A spin j swept through zero longitudinal field: the Majorana solution in ten problems

Conventions. J is an angular momentum of fixed size j = 1/2, 1, 3/2, …, and |m⟩ is the eigenstate of J_z with eigenvalue mħ. The matrix elements of J₊ and J₋ are real and non-negative. The Hamiltonian is

H = αt J_z/ħ + 2a J_x/ħ,   (1)

with constants α > 0 (energy per time) and a > 0 (energy). The spin is isolated, and H has no further terms. W(m→m′) is the probability of finding |m′⟩ at the end of a sweep that began in |m⟩. A full sweep is the limit in which the start goes to t = −∞ and the end to t = +∞. C(n,k) is the binomial coefficient, taken as zero for k < 0 and for k > n. An asterisk marks the complex conjugate.

Problem 1. What the two constants mean

Find the couplings and the instantaneous levels of (1). Where does |m⟩ end if it follows its level? How many parameters does a full sweep have for a given j?

Solution.

On the factor 2. The diagonal elements of H are mαt. All 2j+1 of them cross at t = 0, and neighbours separate at the rate α. With J_x = (J₊ + J₋)/2, the coupling between neighbours is

⟨m−1|H|m⟩ = a√((j+m)(j−m+1)).   (2)

For j = 1/2 this is a, so the factor 2 in (1) makes a the off-diagonal element of the two-level problem.

On the label m. H is proportional to the component of J along the vector (2a, 0, αt). Its eigenvalues are therefore ν√(α²t² + 4a²), with ν = −j, …, j, and the smallest gap between neighbours is 2a for every j. The vector points along −z at early times and along +z at late times. The state |m⟩ thus starts on the level ν = −m, and if it follows that level it ends as |−m⟩. Keeping a nonzero value of m means changing level.

On the scales. Put

S = J/ħ,   τ = t√(α/ħ),   λ = a²/(ħα).

The Schrödinger equation becomes

i ∂ψ/∂τ = Kψ,   K = τ S_z + 2√λ S_x.   (3)

A full sweep has the single parameter λ.

Problem 2. One operator for all spins

Represent |m⟩ by the monomial

e_m = x^(j+m) y^(j−m)/√((j+m)!(j−m)!)

in two auxiliary variables x and y. Write K in a form that does not contain j.

Solution.

On the square roots. The e_m are declared orthonormal, so a state of spin j is a homogeneous polynomial of degree 2j, and its coefficients with respect to the e_m are the probability amplitudes. The operator x∂_y lowers the power of y and raises that of x. Restoring the factorials of the new monomial gives

x∂_y e_m = √((j−m)(j+m+1)) e_(m+1),
y∂_x e_m = √((j+m)(j−m+1)) e_(m−1),
(x∂_x − y∂_y) e_m = 2m e_m.

These are the actions of S₊, S₋ and 2S_z. Hence

K = (τ/2)(x∂_x − y∂_y) + √λ (x∂_y + y∂_x).   (4)

On where j went. Each term of (4) preserves the degree of a polynomial. The size of the spin is carried by the degree of the state, and the operator is the same for all j.

Problem 3. Why spin 1/2 is enough

Suppose that the problem for j = 1/2 is solved between τ₀ and τ. Construct the solution for any j and any initial m.

Solution.

On the two basic solutions. A state of spin 1/2 is a linear polynomial X = ux + vy. Inserting it in (3) and comparing the coefficients of x and y gives

i du/dτ = (τ/2)u + √λ v,
i dv/dτ = √λ u − (τ/2)v.   (5)

Choose u = 1 and v = 0 at τ₀, so that X starts as x and |u|² + |v|² = 1 at all times. The complex conjugate of (5) shows that the pair (−v*, u*) is a solution too. Therefore Y = −v*x + u*y is the solution that starts as y.

On the product rule. Both i∂/∂τ and K are first-order differential operators without a constant term. For two polynomials Φ and Ψ,

(i∂/∂τ − K)(ΦΨ) = Ψ (i∂/∂τ − K)Φ + Φ (i∂/∂τ − K)Ψ.

A product of solutions is thus a solution. In particular

ψ = X^(j+m) Y^(j−m)/√((j+m)!(j−m)!)   (6)

solves (3), has degree 2j and equals e_m at τ₀. By uniqueness it is the evolved state. The evolution of spin j consists in the substitution x → X, y → Y, which is the spin-j representation of the two-level evolution matrix with columns (u, v) and (−v*, u*).

On the premise used. The time dependence of the coefficients played no part, so (6) holds for any Hamiltonian linear in S and over any interval. Linearity is what the product rule needs: S_z² acting on ΦΨ would leave the cross term 2(S_zΦ)(S_zΨ).

Problem 4. The two-level probability

Show that for a full sweep |u|² tends to

P = exp(−2πλ) = exp(−2πa²/(ħα)).   (7)

Solution.

On removing the fast phase. Write a solution of (5), of any normalisation, as the pair (f, g) times exp(−iτ²/4). With primes on f and g denoting d/dτ,

i f′ = √λ g,   i g′ = √λ f − τg.

The second equation gives f = (i g′ + τg)/√λ, and the first then becomes

g″ − iτg′ + (λ − i)g = 0.   (8)

On an integral that solves it. Let ζ = exp(iπ/4), so that ζ² = i, and take

g(τ) = ∫₀^∞ r^(iλ) exp(−r²/2 + ζτr) dr.   (9)

The Gaussian allows differentiation under the integral. The left side of (8) becomes the integral of

−i (d/dr)[r^(1+iλ) exp(−r²/2 + ζτr)],

and the bracket vanishes at both ends. So (9) solves (8).

On early times. For τ → −∞ substitute r = ρ/|τ|. Since Re ζ > 0, dominated convergence gives

|τ|^(1+iλ) g → ∫₀^∞ ρ^(iλ) exp(−ζρ) dρ = Γ(1+iλ) ζ^(−1−iλ).

The last power of ζ has modulus exp(πλ/4). The same substitution shows that g′ is of order 1/τ². Thus g tends to zero while |f| tends to the limit of |τg|/√λ: the solution starts in m = +1/2, as required. With the identity |Γ(1+iλ)|² = πλ/sinh(πλ), its conserved norm is

N = |f|² + |g|² = π exp(πλ/2)/sinh(πλ).

On late times. For τ > 0 the point ζτ lies in the upper half of the r plane. There the integrand is analytic, with 0 ≤ arg r ≤ π and |r^(iλ)| = exp(−λ arg r). By Cauchy's theorem the path may run first from 0 to −∞ along the upper edge of the negative axis, and then along the whole horizontal line r = ζτ + ρ, with ρ real. The Gaussian removes the connecting pieces at infinity. On the first part r^(iλ) = |r|^(iλ) exp(−πλ), and on the second the exponent is iτ²/2 − ρ²/2. Therefore

g(τ) = −exp(−πλ) g(−τ) + exp(iτ²/2) ∫ (ζτ + ρ)^(iλ) exp(−ρ²/2) dρ,

with ρ running from −∞ to ∞. The first term vanishes as τ → +∞, by the early-time result. In the second, the ratio of (ζτ + ρ)^(iλ) to (ζτ)^(iλ) is bounded and tends to 1, and (ζτ)^(iλ) has modulus exp(−πλ/4). Hence |g|² → 2π exp(−πλ/2).

On the quotient. The probability of a spin flip is the limit of |g|²/N,

Q = 2 exp(−πλ) sinh(πλ) = 1 − exp(−2πλ),

and P = 1 − Q is the Landau-Zener formula (7). P is the probability of keeping m, which by Problem 1 is that of changing level.

On the direction of the sweep. Reversing the sign of α reverses the signs of the terms in τ/2 in (5), which amounts to exchanging u and v. Both X and Y have the survival probability |u|², so (7) holds for either direction with |α| in place of α.

Problem 5. The Majorana formula

Expand (6) and obtain W(m→m′) for a full sweep. Explain why the phases of u and v are not needed.

Solution.

On the angle. Write u = c exp(iφ) and v = s exp(iχ), with c = cos(β/2), s = sin(β/2) and 0 ≤ β ≤ π.

On the counting. In (6), take the term vy from l of the j+m factors X, and the term −v*x from n of the j−m factors Y. The power of x is then j+m−l+n. It equals j+m′ if n = l+m′−m. The corresponding coefficient is

C(j+m,l) C(j−m,n) u^(j+m−l) v^l (−v*)^n (u*)^(j−m−n).

On the phases. In this product φ appears with the multiplier (j+m−l) − (j−m−n) = m+m′, and χ with the multiplier l−n = m−m′. Neither depends on l. The phase factor comes out of the sum over l, and the amplitude of e_m′ is

exp[i(m+m′)φ + i(m−m′)χ] d^j_(m′m)(β),

where

d^j_(m′m)(β) = √[(j+m′)!(j−m′)!/((j+m)!(j−m)!)] × Σ_l (−1)^n C(j+m,l) C(j−m,n) c^(2j−l−n) s^(l+n).   (10)

Here n = l+m′−m, and the sum runs over the l for which both binomial coefficients are nonzero.

On the name of this function. Apply Problem 3 to the Hamiltonian S_y acting for a scaled time β. It gives u = c and v = s, with both phases zero. So (10) is ⟨m′|exp(−iβS_y)|m⟩, the Wigner d function of a rotation through β about y.

On the limit. The squared modulus of the amplitude contains |u| and |v| but neither phase. It therefore converges for a full sweep whether or not φ and χ do. With (7), the result is the Majorana formula

W(m→m′) = |d^j_(m′m)(β)|²,   cos²(β/2) = P = exp(−2πa²/(ħα)).   (11)

The angle β is the same for every j. For λ → 0 it tends to zero, and m is kept. For λ → ∞ it tends to π, so that X becomes proportional to y and Y to x, and (6) sends m to −m. This is the level following described in Problem 1.

Problem 6. When the result is binomial

Evaluate (11) for the initial state m = j. Then evaluate it for j = 2 and m = 1, and find which final state is absent at P = 1/2.

Solution.

On the top state. For m = j the state (6) is X^(2j)/√((2j)!). The coefficient of x^(2j−k) y^k in X^(2j) is C(2j,k) u^(2j−k) v^k. Passing to the normalised monomial divides it by √C(2j,k), so one power of the binomial coefficient survives the squaring:

W(j→j−k) = C(2j,k) P^(2j−k) (1−P)^k,   k = 0, 1, …, 2j.   (12)

This is the distribution of 2j independent trials, each a flip with probability Q = 1 − P. The final m′ has the mean j − 2jQ = j cos β and the variance 2jPQ.

On the survival probability. For k = 0, (12) gives P^(2j) = exp(−2π·2j·a²/(ħα)). This is the two-level formula (7) with a replaced by a√(2j), the coupling (2) of the top state to its neighbour. The P in (12) is formed with a itself, and the factor 2j enters through the exponent.

On the next state. For j = 2 and m = 1 the phases may be dropped, by Problem 5, and the polynomial to expand is

(cx + sy)³(−sx + cy) = −c³s x⁴ + c²(c² − 3s²) x³y + 3cs(c² − s²) x²y² + s²(3c² − s²) xy³ + cs³ y⁴.

The squared coefficients are multiplied by (2+m′)!(2−m′)!/3!, which is 4, 1, 2/3, 1, 4 for m′ = 2, …, −2. With c² = P and s² = Q,

W(1→2) = 4P³Q,
W(1→1) = P²(P − 3Q)²,
W(1→0) = 6PQ(P − Q)²,   (13)
W(1→−1) = Q²(3P − Q)²,
W(1→−2) = 4PQ³.

On the minus signs. The state m′ = 0 is reached in two ways: one factor X flips, or two factors X and the factor Y flip. These are the terms l = 1 and l = 2 of (10). They have opposite signs and cancel at P = 1/2. From m = j there is no factor Y, each final state is reached by a single term, and no such cancellation can occur in (12).

Problem 7. A sweep with two ends

The spin is prepared at τ = −T and measured at τ = T. Bound the difference between the angle β_T of this sweep and the angle β of the full sweep.

Solution.

On what remains true. Problems 3 and 5 apply to any interval. Equations (10), (12) and (13) therefore hold with β_T and P_T = cos²(β_T/2), and it is enough to study spin 1/2.

On the geometry. The unit vector n = ⟨σ⟩, with σ the Pauli matrices, obeys dn/dτ = b × n, where b = (2√λ, 0, τ). Its z component is |u|² − |v|², so for a start along +z its polar angle is the angle of Problem 5. Precession about b leaves the angle between n and b unchanged. That angle can thus change no faster than the direction of b turns. In each of the two omitted tails, b turns monotonically through

ϑ = arctan(2√λ/T).

On the first tail. In the full sweep n starts along +z, which is the direction of −b. At τ = −T it is within ϑ of −b, and −b makes the angle ϑ with +z. So n is within 2ϑ of the starting vector of the finite sweep. Both vectors then undergo the same rotation and keep their mutual angle.

On the second tail. In the full sweep the angle between n and b tends to β, so at τ = T it is within ϑ of β. There b makes the angle ϑ with +z, and the polar angle of n is within 2ϑ of β. Adding the two ends, and using |dP/dβ| ≤ 1/2, gives

|β_T − β| ≤ 4ϑ,   |P_T − P| ≤ 2ϑ.   (14)

Problem 8. From a radio-frequency sweep to the Hamiltonian (1)

Model the F = 2 manifold of Rb-87 as a spin j = 2 with a Zeeman energy linear in the field, H_lab = g_F μ_B J·B/ħ. Here μ_B is the Bohr magneton, and the g factor has the assumed value g_F = 0.5. Other hyperfine levels are left out, and during a sweep the atoms are taken to be at rest and independent of one another. All numbers below belong to this model. The field is

B = (B₁ cos θ, B₁ sin θ, B₀),

a static part along z plus a radio-frequency (rf) part of constant size that rotates about z. Its angular frequency is swept as dθ/dt = ω₀ − κt, with ω₀ = g_F μ_B B₀/ħ and κ > 0. Find α, a and P.

Solution.

On the rotating frame. With Ω = g_F μ_B B₁/ħ,

H_lab = ω₀J_z + Ω(J_x cos θ + J_y sin θ).

Put ψ_lab = exp(−iθJ_z/ħ)ψ. The transformation turns the bracket into J_x, and its time derivative adds −(dθ/dt)J_z. It changes each amplitude by a phase and leaves the populations of the |m⟩ as they are. The state ψ evolves under

H = κt J_z + ΩJ_x.

The longitudinal field that passes through zero is that of the rotating frame, while B₀ stays fixed.

On the dictionary. Comparison with (1) gives α = ħκ and a = ħΩ/2. Hence λ = Ω²/(4κ), and

P = exp(−πΩ²/(2κ)).   (15)

Both Ω and κ refer to angular frequencies, and B₁ is the size of the rotating field. A change of B₀ at a fixed frequency ramp moves the time of the crossing and leaves the full-sweep probabilities unchanged. If the sweep runs between the detunings −Δ and +Δ, then T = Δ/√κ, and the angle in (14) is ϑ = arctan(Ω/Δ).

Problem 9. The output coupler

The atoms of Problem 8 start in m = 2 at a minimum of the static field strength, where B₀ = 0.1 mT. The rf frequency falls linearly through a span of 400 kHz, centred on resonance, in 1 ms. Afterwards the rf field is off and each atom keeps its m relative to the local static field. Find the five populations for a full sweep at this rate, the value of B₁ that releases the largest fraction into m = 0, and the effect of the finite span on that fraction.

Solution.

On which atoms leave. The magnetic potential energy is m g_F μ_B |B|. Since g_F > 0, the states m = 2 and m = 1 are trapped at the minimum, and m = −1 and m = −2 are pushed away from it. The state m = 0 feels no magnetic force and is the output of the coupler.

On the populations. Write w_m for the final fraction in |m⟩. Equation (12) with 2j = 4 gives

w₂ = P⁴,   w₁ = 4P³Q,   w₀ = 6P²Q²,   w₋₁ = 4PQ³,   w₋₂ = Q⁴.   (16)

The resonance lies at ω₀/2π = 700 kHz. The sweep rate is 2π times the span divided by the duration, κ = 2.51 × 10⁹ s⁻². For four rf fields, (15) and (16) give:

B₁ (nT);  Ω/2π (kHz);  P;  w₂;  w₁;  w₀;  w₋₁;  w₋₂
250;  1.75;  0.927;  0.739;  0.232;  0.027;  0.001;  0
500;  3.50;  0.739;  0.299;  0.421;  0.223;  0.052;  0.005
1000;  7.00;  0.299;  0.008;  0.075;  0.263;  0.412;  0.242
2000;  14.0;  0.008;  0;  0;  0;  0.031;  0.969

On weak and strong drive. To lowest order in Ω, Q = πΩ²/(2κ) and w₀ = (3π²/2)Ω⁴/κ². The output needs two flips and starts as B₁⁴. For strong drive P tends to zero, and the atoms are carried through m = 0 to m = −2.

On the best single sweep. Since PQ = (sin²β)/4, the output is w₀ = (3/8) sin⁴β. Its maximum is 3/8, at β = π/2, where P = 1/2. By (15) this requires

Ω = √(2κ ln 2/π),

that is, Ω/2π = 5.30 kHz and B₁ = 757 nT. The populations then stand in the ratio 1 : 4 : 6 : 4 : 1. A fraction 5/16 stays trapped, and another 5/16 is pushed away.

Compared with m = 2 and m = −2, which hold nearly all the atoms at weak and at strong drive respectively, the three states between them fill only partly and over a limited range of B₁. The figure shows the five populations (16) of a full sweep against B₁, at the fixed rate κ = 2.51 × 10⁹ s⁻². The states m = 1, 0 and −1 peak in turn as the drive grows, and the output m = 0 reaches its maximum of 3/8 at the vertical line, where P = 1/2 and B₁ = 757 nT.

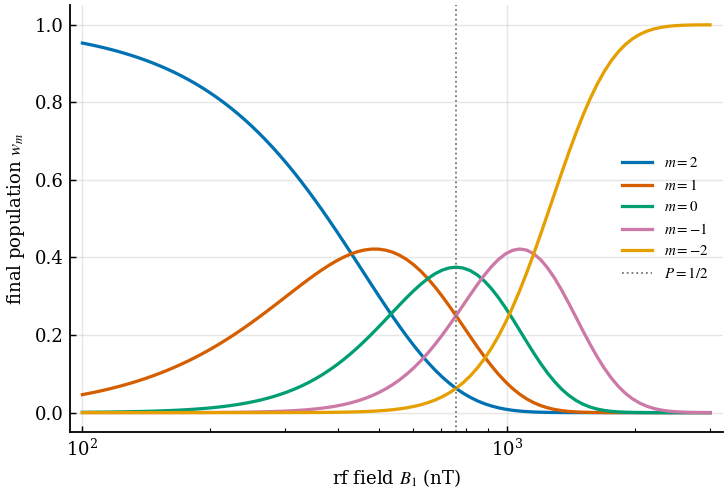

On the finite span. The end detuning is Δ/2π = 200 kHz, so at this drive ϑ = 0.0265 rad. By (14), β_T is within 0.106 rad of π/2. The output of the finite sweep therefore lies between (3/8) cos⁴(4ϑ) = 0.367 and 3/8.

Problem 10. Sweeping the remainder again

Repeat the full sweep indefinitely with the same P, where 0 < P < 1. Assume that between sweeps the atoms with m ≤ 0 leave, the trapped atoms keep their m and return to the conditions of Problem 8, and the relative phase of m = 2 and m = 1 is randomised. What total fraction η comes out in m = 0?

Solution.

On why the binomial is not enough. After the first sweep some trapped atoms are in m = 1, so (13) is needed as well as (16). With the phase randomised, probabilities add. Put G = P²(P − 3Q)². One sweep maps the trapped fractions (p₂, p₁) by

p₂ → P⁴p₂ + 4P³Q p₁,
p₁ → 4P³Q p₂ + G p₁,

and releases 6P²Q² p₂ + 6PQ(P − Q)² p₁ into m = 0.

On the sum. Call the matrix of this map M. Its entries are non-negative and each column sums to less than 1, so the geometric series of its powers converges to (1 − M)⁻¹. Starting from (1, 0), the trapped fractions summed over all sweeps are (1 − G)/D and 4P³Q/D, with

D = (1 − P⁴)(1 − G) − 16P⁶Q².

Inserting them in the expression for the release gives

η = 6P²Q²[1 − G + 4P²(P − Q)²]/D.   (17)

On the two ways to run the coupler. At P = 1/2 the cancellation of Problem 6 stops atoms that begin a sweep in m = 1 from ending that sweep in m = 0. The second sweep then releases (1/16)(3/8) = 0.0234 of the original atoms, and the total is η = 0.439. For small Q, on the other hand, 1 − P⁴ = 4Q and 1 − G = 10Q to first order. The numerator and the denominator of (17) both begin with 24Q², so η tends to 1 as Q tends to zero. The weakest drive of the table, B₁ = 250 nT, releases a fraction 0.0273 in its first sweep, less than the optimum 3/8, but reaches the larger total η = 0.892.